\section*{Sum over electronic states with state-dependent constants}

\subsection*{1. Premises and conventions}

Each bound electronic term of a diatomic molecule has its own potential well, and hence its own vibrational and rotational constants. The internal partition function, the populations of the terms and the heat capacity are derived from five premises.

\begin{itemize}
\item[P1.] The gas is ideal, of fixed composition, and dilute enough for Maxwell--Boltzmann counting. All degrees of freedom are in equilibrium at one temperature $T$.
\item[P2.] The molecule is heteronuclear, so nuclear exchange excludes no rotational level. The nuclear spin degeneracy, a constant factor, is left out.
\item[P3.] The Born--Oppenheimer separation holds. A finite set of bound terms $i$ is kept, each with spin $S_i$ and with axial orbital angular momentum of magnitude $\Lambda_i$. Spin--orbit and spin--rotation coupling, spin--spin coupling, $\Lambda$-doubling and couplings between terms are set to zero.
\item[P4.] In term $i$ the molecule is a harmonic oscillator of force constant $\kappa_i$ and a rigid rotor of bond length $r_i$.
\item[P5.] The thermal energy $kT$ is large compared with the rotational quantum $hcB_i$ of each term, and $\Lambda_i$ is of order one.
\end{itemize}

Spectroscopic constants are wavenumbers. With $\mu$ the reduced mass of the nuclei,
\begin{equation}\label{eq:const}
\omega_i=\frac{1}{2\pi c}\sqrt{\frac{\kappa_i}{\mu}},\qquad
B_i=\frac{h}{8\pi^2c\,\mu r_i^2}.
\end{equation}
The ground term is labelled $X$. The term value $T_{e,i}$ is the height of the minimum of curve $i$ above the minimum of curve $X$. Abbreviations:
\begin{equation}
b=\frac{hc}{kT},\qquad x_i=b\,\omega_i,\qquad y_i=bB_i .
\end{equation}
Thermodynamic energies $U$ and heat capacities $C$ are molar, and $R=N_Ak$.

By P1, $\mathcal N$ molecules have the canonical partition function $Q=(q_{\rm tr}q_{\rm int})^{\mathcal N}/\mathcal N!$. Translational and internal parts therefore add in $\ln Q$. The internal part does not depend on the volume, and contributes
\begin{equation}\label{eq:thermo}
U=RT^2\,\frac{d\ln q_{\rm int}}{dT},\qquad C=\frac{dU}{dT}.
\end{equation}

\subsection*{2. Levels and degeneracies}

Let $\mathbf N$ be the total angular momentum apart from spin and $\mathbf L$ the electronic orbital angular momentum, both in units of $\hbar$. The nuclei rotate about axes perpendicular to the bond. Thus $\mathbf N$ and $\mathbf L$ have the same axial projection $\pm\Lambda_i$, and the quantum number $N$ takes the values $\Lambda_i,\Lambda_i+1,\dots$

The rotational energy is $hcB_i(\mathbf N_\perp-\mathbf L_\perp)^2$. Its cross term changes the axial projection and is dropped by P3. The mean of $\mathbf L_\perp^2$ does not depend on $N$ and is counted in $T_{e,i}$. There remains $\mathbf N_\perp^2=N(N+1)-\Lambda_i^2$.

Add the vibrational energy $hc\,\omega_i(v+\frac12)$, with $v=0,1,\dots$, and put the zero of energy at the $v=0$ level of $X$ without rotation:
\begin{equation}\label{eq:levels}
\frac{E_{ivN}}{hc}=T_{0,i}+\omega_i v+B_i\left[N(N+1)-\Lambda_i^2\right],
\end{equation}
\begin{equation}\label{eq:T0}
T_{0,i}=T_{e,i}+\tfrac12(\omega_i-\omega_X).
\end{equation}
So $T_{0,i}$ is the distance between the $v=0$ levels. It differs from $T_{e,i}$ by the change in zero-point energy.

Each level has $2N+1$ orientations of $\mathbf N$ in space. By P3 its energy is independent of the $2S_i+1$ spin orientations. Reflection in a plane containing the bond commutes with the electronic Hamiltonian and turns the projection $+\Lambda_i$ into $-\Lambda_i$. This gives two orbital states of equal energy for $\Lambda_i>0$, while a $\Sigma$ term has one. The degeneracy of a level is therefore $g_i(2N+1)$, with
\begin{equation}\label{eq:g}
g_i=(2S_i+1)(2-\delta_{\Lambda_i,0}).
\end{equation}

\subsection*{3. The sum over terms}

The partition function is the sum of Boltzmann factors over all states:
\begin{equation}\label{eq:full}
q_{\rm int}=\sum_i\sum_{v=0}^{\infty}\sum_{N=\Lambda_i}^{\infty}
g_i(2N+1)\,e^{-E_{ivN}/kT}.
\end{equation}
All summands are positive, so they may be grouped by term. Neither $g_i$ nor $T_{0,i}$ depends on $v$ or $N$, and both come out of the inner sums:
\begin{equation}\label{eq:qint}
\boxed{\,q_{\rm int}=\sum_i z_i,\qquad z_i=g_i\,e^{-bT_{0,i}}\,q_{{\rm vr},i}\,}
\end{equation}
Here $q_{{\rm vr},i}$ is the vibration--rotation sum of term $i$, with energies counted from that term's own $v=0$ origin. It carries the index $i$ and stays inside the sum. Adding the probabilities of all states that belong to term $i$ gives its population,
\begin{equation}\label{eq:p}
p_i=\frac{z_i}{q_{\rm int}},\qquad \sum_i p_i=1 .
\end{equation}

\subsection*{4. The vibration--rotation factor}

Within one term the energies \eqref{eq:levels} are additive in $v$ and $N$, so $q_{{\rm vr},i}=q_{{\rm vib},i}\,q_{{\rm rot},i}$. The vibrational factor is a geometric series:
\begin{equation}
q_{{\rm vib},i}=\sum_{v=0}^{\infty}e^{-x_iv}=\frac{1}{1-e^{-x_i}} .
\end{equation}

For rotation, drop the index and put $s=N+\frac12$, so that $N(N+1)=s^2-\frac14$. Then
\begin{equation}
q_{\rm rot}=\sum_{N=\Lambda}^{\infty}f(N+\tfrac12),\qquad
f(s)=2s\,e^{-y(s^2-\Lambda^2-1/4)} .
\end{equation}
This is a midpoint sum over unit intervals starting at $s=\Lambda$. The function $f$ is smooth and vanishes at infinity with all its derivatives, so the Euler--Maclaurin formula applies:
\begin{equation}
q_{\rm rot}=\int_\Lambda^\infty f\,ds+\frac{f'(\Lambda)}{24}+\rho .
\end{equation}
The remainder $\rho$ is bounded by a constant times $\int_\Lambda^\infty|f^{(4)}|\,ds$. Apart from a factor that tends to 1 as $y\to0$, $f$ is $y^{-1/2}$ times a fixed function of $y^{1/2}s$, and so this bound is $O(y)$. The substitution $w=s^2-\Lambda^2$ gives $e^{y/4}/y$ for the integral of $f$, and differentiation gives $f'(\Lambda)=(2-4y\Lambda^2)e^{y/4}$. At fixed $\Lambda$,
\begin{equation}\label{eq:qrot}
q_{\rm rot}=\frac1y+\frac14+\frac1{12}+O(y)=\frac1y+\frac13+O(y).
\end{equation}
Neither of the two leading terms depends on $\Lambda$. By P5 we keep the first, with a relative error of $y/3$ to leading order. The weight of term $i$ becomes
\begin{equation}\label{eq:z}
z_i=\frac{g_i\,e^{-bT_{0,i}}}{y_i\,(1-e^{-x_i})} .
\end{equation}

\subsection*{5. Classical weights}

Write the vibrational factor as
\begin{equation}
\frac{1}{1-e^{-x}}=\frac{e^{x/2}}{x}\,\varphi(x),\qquad
\varphi(x)=\frac{x/2}{\sinh(x/2)}=1-\frac{x^2}{24}+O(x^4).
\end{equation}
By \eqref{eq:T0}, $-bT_{0,i}+x_i/2=-bT_{e,i}+x_X/2$. Hence \eqref{eq:z} is the same as
\begin{equation}\label{eq:ze}
z_i=\frac{e^{x_X/2}}{b^2}\;\frac{g_i\,e^{-bT_{e,i}}}{B_i\,\omega_i}\;\varphi(x_i).
\end{equation}
The first factor is common to all terms and cancels in \eqref{eq:p}. Under the further condition $x_i\ll1$ for each term, $\varphi\to1$ and
\begin{equation}\label{eq:pcl}
\boxed{\,p_i^{\rm cl}\propto\frac{g_i\,e^{-hcT_{e,i}/kT}}{B_i\,\omega_i}\,}
\end{equation}
The exponent contains $T_{e,i}$: the zero-point energy has been absorbed by the vibrational factor. The correction to \eqref{eq:pcl} is of second order in the $x_i$. Writing $T_{0,i}$ in its place would multiply $p_i/p_X$ by $e^{(x_X-x_i)/2}$, an error of first order.

Inserting \eqref{eq:const} shows what the denominator measures:
\begin{equation}\label{eq:vol}
\frac{1}{b^2B_i\omega_i}
=\left(\frac{2\pi\mu kT}{h^2}\right)^{3/2}4\pi r_i^2\,
\sqrt{\frac{2\pi kT}{\kappa_i}} .
\end{equation}
The first factor is the momentum integral of the relative motion divided by $h^3$, the same in each term. The rest is the volume of a spherical shell of radius $r_i$ and thickness $\int_{-\infty}^{\infty}e^{-\kappa_i\xi^2/2kT}d\xi$, where $\xi$ is the displacement of the bond. At given $g_i$ and $T_{e,i}$, a longer or softer bond therefore has the greater weight. The reduced mass cancels from the classical populations.

\subsection*{6. Energy and heat capacity}

Define the energy and heat capacity of one mole of molecules confined to term $i$:
\begin{equation}\label{eq:Uidef}
U_i=RT^2\,\frac{d\ln z_i}{dT},\qquad C_i=\frac{dU_i}{dT}.
\end{equation}
The derivative acts on the whole of $z_i$, including $e^{-bT_{0,i}}$. All $U_i$ thus refer to the common zero of energy. Each of $b$, $x_i$ and $y_i$ is proportional to $1/T$, so \eqref{eq:z} gives
\begin{equation}\label{eq:Ui}
U_i=N_Ahc\,T_{0,i}+RT\left[1+\frac{x_i}{e^{x_i}-1}\right],
\end{equation}
\begin{equation}\label{eq:Ci}
C_i=R\left[1+\frac{x_i^2e^{x_i}}{(e^{x_i}-1)^2}\right]
=R\left[1+\varphi(x_i)^2\right].
\end{equation}
In each bracket the 1 comes from rotation and the other part from vibration.

Write $\langle A\rangle=\sum_ip_iA_i$ for an average over terms. By \eqref{eq:Uidef}, $dz_i/dT=z_iU_i/RT^2$. Summing over $i$ and using \eqref{eq:thermo},
\begin{equation}\label{eq:U}
U=\frac{RT^2}{q_{\rm int}}\sum_i\frac{dz_i}{dT}=\sum_ip_iU_i=\langle U\rangle .
\end{equation}
The populations depend on temperature. Differentiating $\ln p_i=\ln z_i-\ln q_{\rm int}$ gives
\begin{equation}\label{eq:dp}
\frac{dp_i}{dT}=p_i\,\frac{U_i-\langle U\rangle}{RT^2}.
\end{equation}
Heating thus fills the terms whose energy $U_i$ lies above the mean. Now differentiate \eqref{eq:U} by the product rule and insert \eqref{eq:dp}:
\begin{equation}
C=\sum_ip_iC_i+\sum_iU_i\frac{dp_i}{dT}
=\sum_ip_iC_i+\frac{1}{RT^2}\sum_ip_iU_i\left(U_i-\langle U\rangle\right).
\end{equation}
The last sum is the variance of the $U_i$, so
\begin{equation}\label{eq:C}
\boxed{\,C=\sum_ip_iC_i+\frac{\langle U^2\rangle-\langle U\rangle^2}{RT^2}\,}
\end{equation}
The first part is the heat taken up within the terms at fixed populations. The second is the heat taken up by transfer between terms. Expanding the square and using $\sum_ip_i=1$ verifies that
\begin{equation}\label{eq:pair}
\langle U^2\rangle-\langle U\rangle^2=\sum_{i<j}p_ip_j\,(U_i-U_j)^2 .
\end{equation}
The transfer part is therefore non-negative and independent of the zero of energy. The term values enter it through the differences $U_i-U_j$, although they drop out of each $C_i$.

Applying \eqref{eq:thermo} directly to \eqref{eq:full} gives a second form,
\begin{equation}\label{eq:fluct}
C=\frac{N_A}{kT^2}\left(\overline{E^2}-\overline{E}^{\,2}\right),
\end{equation}
where the bar is the Boltzmann average over all molecular states. The same step applied to $z_i$ makes $C_i$ equal to $N_A/kT^2$ times the variance of $E$ within term $i$. So \eqref{eq:C} splits the total variance into the mean variance within terms and the variance of the term means.

Equations \eqref{eq:U} to \eqref{eq:fluct} use P1 and the grouping of temperature-independent levels into terms. The closed forms \eqref{eq:z}, \eqref{eq:Ui} and \eqref{eq:Ci} use P2 to P5 as well.

\subsection*{7. Special cases}

\textbf{Common constants.} If all terms share $\omega$ and $B$, then $q_{\rm vr}$ comes out of the sum \eqref{eq:qint}:
\begin{equation}\label{eq:common}
q_{\rm int}=q_{\rm vr}\sum_ig_i\,e^{-bT_{0,i}} .
\end{equation}
All $C_i$ are then equal, and $U_i-U_j=N_Ahc\,(T_{0,i}-T_{0,j})$. The transfer part reduces to the heat capacity of the electronic levels alone.

\textbf{Two terms.} For terms $X$ and $A$, \eqref{eq:z} gives
\begin{equation}\label{eq:ratio}
\frac{p_A}{p_X}=\frac{g_A}{g_X}\,e^{-bT_{0,A}}\;
\frac{B_X}{B_A}\;\frac{1-e^{-x_X}}{1-e^{-x_A}},
\end{equation}
and \eqref{eq:C} with \eqref{eq:pair} gives
\begin{equation}\label{eq:C2}
C=p_XC_X+p_AC_A+R\,p_Xp_A\left(\frac{U_A-U_X}{RT}\right)^2 .
\end{equation}

\textbf{Two terms, classical vibration.} For small $x$, $x/(e^x-1)=1-x/2+O(x^2)$. By \eqref{eq:T0} and \eqref{eq:Ui}, $U_i\to N_Ahc\,(T_{e,i}-\omega_X/2)+2RT$, while $C_i\to2R$. With the weights \eqref{eq:pcl}, $p_A/p_X=Ge^{-u}$ and
\begin{equation}\label{eq:Ccl}
\frac{C}{R}=2+\frac{u^2\,Ge^{-u}}{(1+Ge^{-u})^2},\qquad
u=bT_{e,A},\qquad G=\frac{g_AB_X\omega_X}{g_XB_A\omega_A}.
\end{equation}
The transfer part has the form of a two-level Schottky heat capacity, with $G$ in place of the degeneracy ratio $g_A/g_X$.

\subsection*{8. Illustration: a model of CN in a cool star}

Take a layer of a cool stellar atmosphere in equilibrium at $T=4000$~K. Model the CN radical by two assumed terms, $X\,{}^2\Sigma^+$ and $A\,{}^2\Pi$, obeying P2 to P5. The three constants of each term at the head of the table are assumed round values. All results below belong to this model and are not data for the real molecule.

By \eqref{eq:g}, $g_X=2$ and $g_A=4$. The thermal wavenumber is $1/b=2780$~cm$^{-1}$. The remaining rows follow from \eqref{eq:T0}, \eqref{eq:z}, \eqref{eq:p}, \eqref{eq:Ui} and \eqref{eq:Ci}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $X\,{}^2\Sigma^+$ & $A\,{}^2\Pi$ \\
\hline
$T_{e,i}$ (cm$^{-1}$) & 0 & 9000 \\
$\omega_i$ (cm$^{-1}$) & 2000 & 1800 \\
$B_i$ (cm$^{-1}$) & 1.9 & 1.7 \\
\hline
$T_{0,i}$ (cm$^{-1}$) & 0 & 8900 \\
$x_i$ & 0.719 & 0.647 \\
$q_{{\rm vib},i}$ & 1.950 & 2.098 \\
$q_{{\rm rot},i}=1/y_i$ & 1463 & 1635 \\
$z_i$ & 5705 & 559 \\
$p_i$ & 0.9108 & 0.0892 \\
$U_i/RT$ & 1.683 & 4.912 \\
$C_i/R$ & 1.958 & 1.966 \\
\hline
\end{tabular}
\end{center}

Both values of $1/y_i$ are large, as P5 requires. The partition function is $q_{\rm int}=6264$. The energy difference is $(U_A-U_X)/RT=3.229$, of which the term value $T_{0,A}$ supplies $3.201$. Equation \eqref{eq:C2} gives
\begin{equation}
\frac{C}{R}=1.959+0.847=2.806,
\end{equation}
or $C=23.3$~J\,mol$^{-1}$\,K$^{-1}$. The $A$ term holds 8.92\,\% of the molecules, yet transfer between the terms accounts for 30.2\,\% of the internal heat capacity.

Summing the levels \eqref{eq:levels} numerically in \eqref{eq:full} gives a partition function larger by 0.023\,\%, which is the fraction $\langle y\rangle/3$ expected from \eqref{eq:qrot}. The variance \eqref{eq:fluct} over the same levels gives $C/R=2.806$.

The classical formula \eqref{eq:Ccl} has $G=2.48$, against $g_A/g_X=2$. It gives $p_A=0.0889$ and $C/R=2.849$. This population is within 1\,\% of the tabulated one because, by \eqref{eq:ze}, the quantum correction enters $p_A/p_X$ as the ratio $\varphi(x_A)/\varphi(x_X)=1.0041$.

Giving both terms the constants of $X$ at unchanged $T_{0,A}$, as in \eqref{eq:common}, yields $p_A=0.0753$ and $C/R=2.671$. By \eqref{eq:ratio}, the state-dependent constants multiply $p_A/p_X$ by $1.118$ through rotation and by $1.076$ through vibration. In this model the longer and softer bond of the $A$ term thus raises its population by 18.5\,\% and the internal heat capacity by 5.0\,\%.

The figure compares the heat capacity \eqref{eq:C2} with the common-constant and classical approximations as $T$ varies, with $T_{e,i}$, $\omega_i$ and $B_i$ held at their tabulated values. The gap between the full result and the within-term part $\sum_ip_iC_i$ is the transfer part, which produces a maximum somewhat above the 4000 K of the stellar layer. Common constants make this maximum too low, whereas the classical formula \eqref{eq:Ccl} follows it closely but fails at low temperature, where it stays at $2R$ while the vibration freezes out.

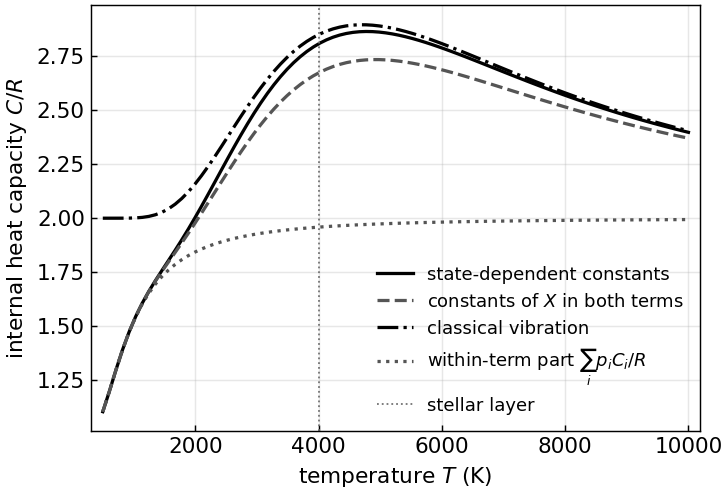

